# Predicting the in-band fraction of an off-centre Sn$^{7+}$ array

**The question.** A model transition array assigned to Sn$^{7+}$ is centred on the long-wavelength side of 13.5 nm. One parameter at a time is changed: the position of the array, its width, or the width of the accepted band. Does the in-band fraction rise or fall, and by how much?

## The starting point

Let $g(\lambda)$ be the emitted energy per unit wavelength, divided by the total energy of the array. The premise is a Gaussian in wavelength, normalised over the whole line:

$$g(\lambda)=\frac{1}{s\sqrt{2\pi}}\,\exp\left[-\frac{(\lambda-L)^2}{2s^2}\right].$$

Here $L$ is the mean and $s$ the standard deviation. The band runs from $c-h$ to $c+h$, so $h$ is its half-width. With $t=(\lambda-L)/(\sqrt2\,s)$, the integral of $g$ over the band becomes

$$F=\frac12\left[\operatorname{erf}\left(\frac{c+h-L}{\sqrt2\,s}\right)-\operatorname{erf}\left(\frac{c-h-L}{\sqrt2\,s}\right)\right].$$

For $L=c$ this reduces to $\operatorname{erf}[h/(\sqrt2\,s)]$.

The band has $c=$ 13.5 nm and $h=$ 0.135 nm. The array has an assumed mean $L=$ 13.9 nm and an assumed standard deviation $s=$ 0.25 nm. All fractions below belong to this model. Its offset is $d=L-c=$ 0.40 nm, and its in-band fraction is $F_0=$ 0.128.

In terms of the offset,

$$F=\frac12\left[\operatorname{erf}\left(\frac{h-d}{\sqrt2\,s}\right)+\operatorname{erf}\left(\frac{h+d}{\sqrt2\,s}\right)\right].$$

## Change 1: move the array towards the band

The mean moves by 0.05 nm to shorter wavelength, while $s$, $c$ and $h$ stay fixed.

**Stop and predict.** Which edge of the band decides the sign?

**Reasoning.** Moving the array to shorter wavelength is equivalent to moving the band to longer wavelength across a fixed array. The band gains a strip at $c+h$ and loses one at $c-h$. The long edge lies closer to $L$, where $g$ is larger, so the gain exceeds the loss and $F$ rises.

For the size, multiply the shift by the difference between the two edge densities. This is the first-order change, and it follows from

$$\frac{\partial F}{\partial d}=g(c-h)-g(c+h)=-\sqrt{\frac{2}{\pi}}\,\frac1s\,e^{-(d^2+h^2)/(2s^2)}\sinh\frac{dh}{s^2}.$$

The predicted rise is 0.0374.

**Calculation.** The full formula gives $F=$ 0.169, a rise of 0.0403. The first-order estimate agrees with it to within a tenth.

**Stop and predict.** What if the array is instead placed at the same distance on the short-wavelength side of $c$?

Replacing $d$ by $-d$ exchanges the two error functions in the sum. The fraction is unchanged.

## Change 2: widen the array slightly

The standard deviation grows from 0.25 nm to 0.26 nm, with the mean back at 13.9 nm.

**Stop and predict.** A broader array spreads its energy out. Does the band therefore lose energy?

**Reasoning.** At a fixed wavelength,

$$\frac{\partial g}{\partial s}=\frac{g}{s}\left[\frac{(\lambda-L)^2}{s^2}-1\right].$$

The density falls within one standard deviation of the mean and rises beyond it. The band edge nearest to the mean is $d-h=$ 0.265 nm away, which is more than either value of $s$. Every wavelength in the band therefore gains, and $F$ rises.

Integrating this derivative over the band gives the slope

$$\frac{\partial F}{\partial s}=\frac{(d-h)\,e^{-(d-h)^2/(2s^2)}-(d+h)\,e^{-(d+h)^2/(2s^2)}}{\sqrt{2\pi}\,s^2}.$$

Multiplied by the increase in $s$, it predicts a rise of 0.00619.

**Calculation.** The full formula gives $F=$ 0.134, a rise of 0.00584. Again the estimate agrees to within a tenth.

## Change 3: widen the array strongly

Now the standard deviation is raised from 0.25 nm to 1 nm.

**Stop and predict.** Does the rise continue?

**Reasoning.** The density nowhere exceeds its peak value $1/(s\sqrt{2\pi})$. The band has width $2h$, hence

$$F\le\frac{2h}{s\sqrt{2\pi}}.$$

At the new width this ceiling is 0.108, which is below the starting fraction 0.128. The fraction must fall, by at least 0.0207.

**Calculation.** The full formula gives $F=$ 0.0992, a fall of 0.0292.

Changes 2 and 3 have opposite signs, so a maximum lies between them. For $d>h$, the slope $\partial F/\partial s$ is positive when

$$e^{2dh/s^2}>\frac{d+h}{d-h}.$$

Taking logarithms gives the turning point

$$s_*^2=\frac{2dh}{\ln[(d+h)/(d-h)]}.$$

Below $s_*$ widening raises the fraction; above it widening lowers the fraction. Here $s_*=$ 0.392 nm.

The standard deviation $s$ is varied in the plot of the full formula for $F$, with the offset fixed at $d=$ 0.40 nm and the half-width at $h=$ 0.135 nm. The fraction climbs steeply to its maximum at $s_*$ and then falls more gradually.

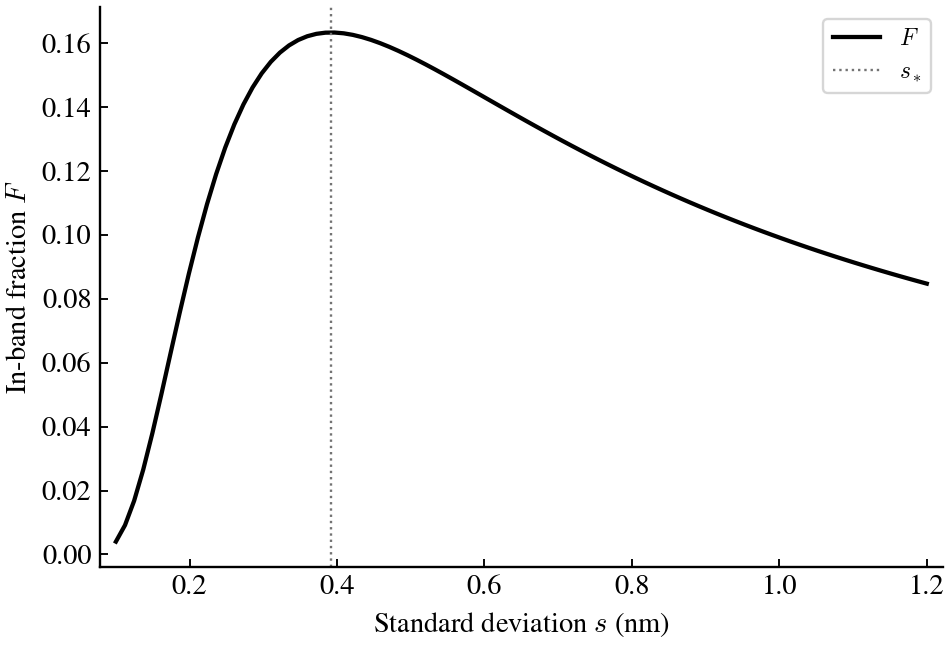

## Change 4: double the width of the band

The half-width becomes $2h$. The array returns to its starting position and width, and $c$ stays fixed.

**Stop and predict.** Is the new fraction less than double, double, or more than double the old one?

**Reasoning.** Pair the wavelengths at equal distances $u$ on either side of $c$. Their combined density is

$$p(u)=g(c+u)+g(c-u)=\sqrt{\frac{2}{\pi}}\,\frac1s\,e^{-(d^2+u^2)/(2s^2)}\cosh\frac{du}{s^2},$$

and $F$ is the integral of $p$ from 0 to $h$. The derivative of $p$ is

$$p'(u)=\frac{p(u)}{s^2}\,q(u),\qquad q(u)=d\tanh\frac{du}{s^2}-u.$$

The function $q$ starts at zero and is concave for $u\ge0$. If it is positive at $u=2h$, it is therefore positive throughout $0<u\le2h$. Here $q(2h)=$ 0.106 nm, so $p$ grows all the way to the new edges. The added strips hold more energy than the original band, and the fraction more than doubles. The rise must exceed 0.128.

**Calculation.** The full formula gives $F=$ 0.298, which is 2.32 times the starting value.

**Stop and predict.** Would a centred array respond in the same way?

For $d=0$, $q(u)=-u$, so $p$ falls with distance from $c$. Doubling the band then less than doubles the fraction. With the same $s$ and $h$, the factor is 1.75.

## Check your predictions

Each row starts from the same array and band, with $F_0=$ 0.128.

| Change | Predicted response | Calculated $F$ | $F/F_0$ |
|---|---|---|---|
| Mean 0.05 nm shorter | rise of about 0.0374 | 0.169 | 1.31 |
| Mean reflected about $c$ | none | 0.128 | 1 |
| $s$ raised to 0.26 nm | rise of about 0.00619 | 0.134 | 1.05 |
| $s$ raised to 1 nm | fall of at least 0.0207 | 0.0992 | 0.772 |
| $h$ doubled | rise of more than 0.128 | 0.298 | 2.32 |

For a small shift the sign follows from the densities at the two band edges, and for a small broadening from $s$ against $s_*$. For a doubled bandwidth, comparing the added strips with the original band shows whether the fraction more than doubles.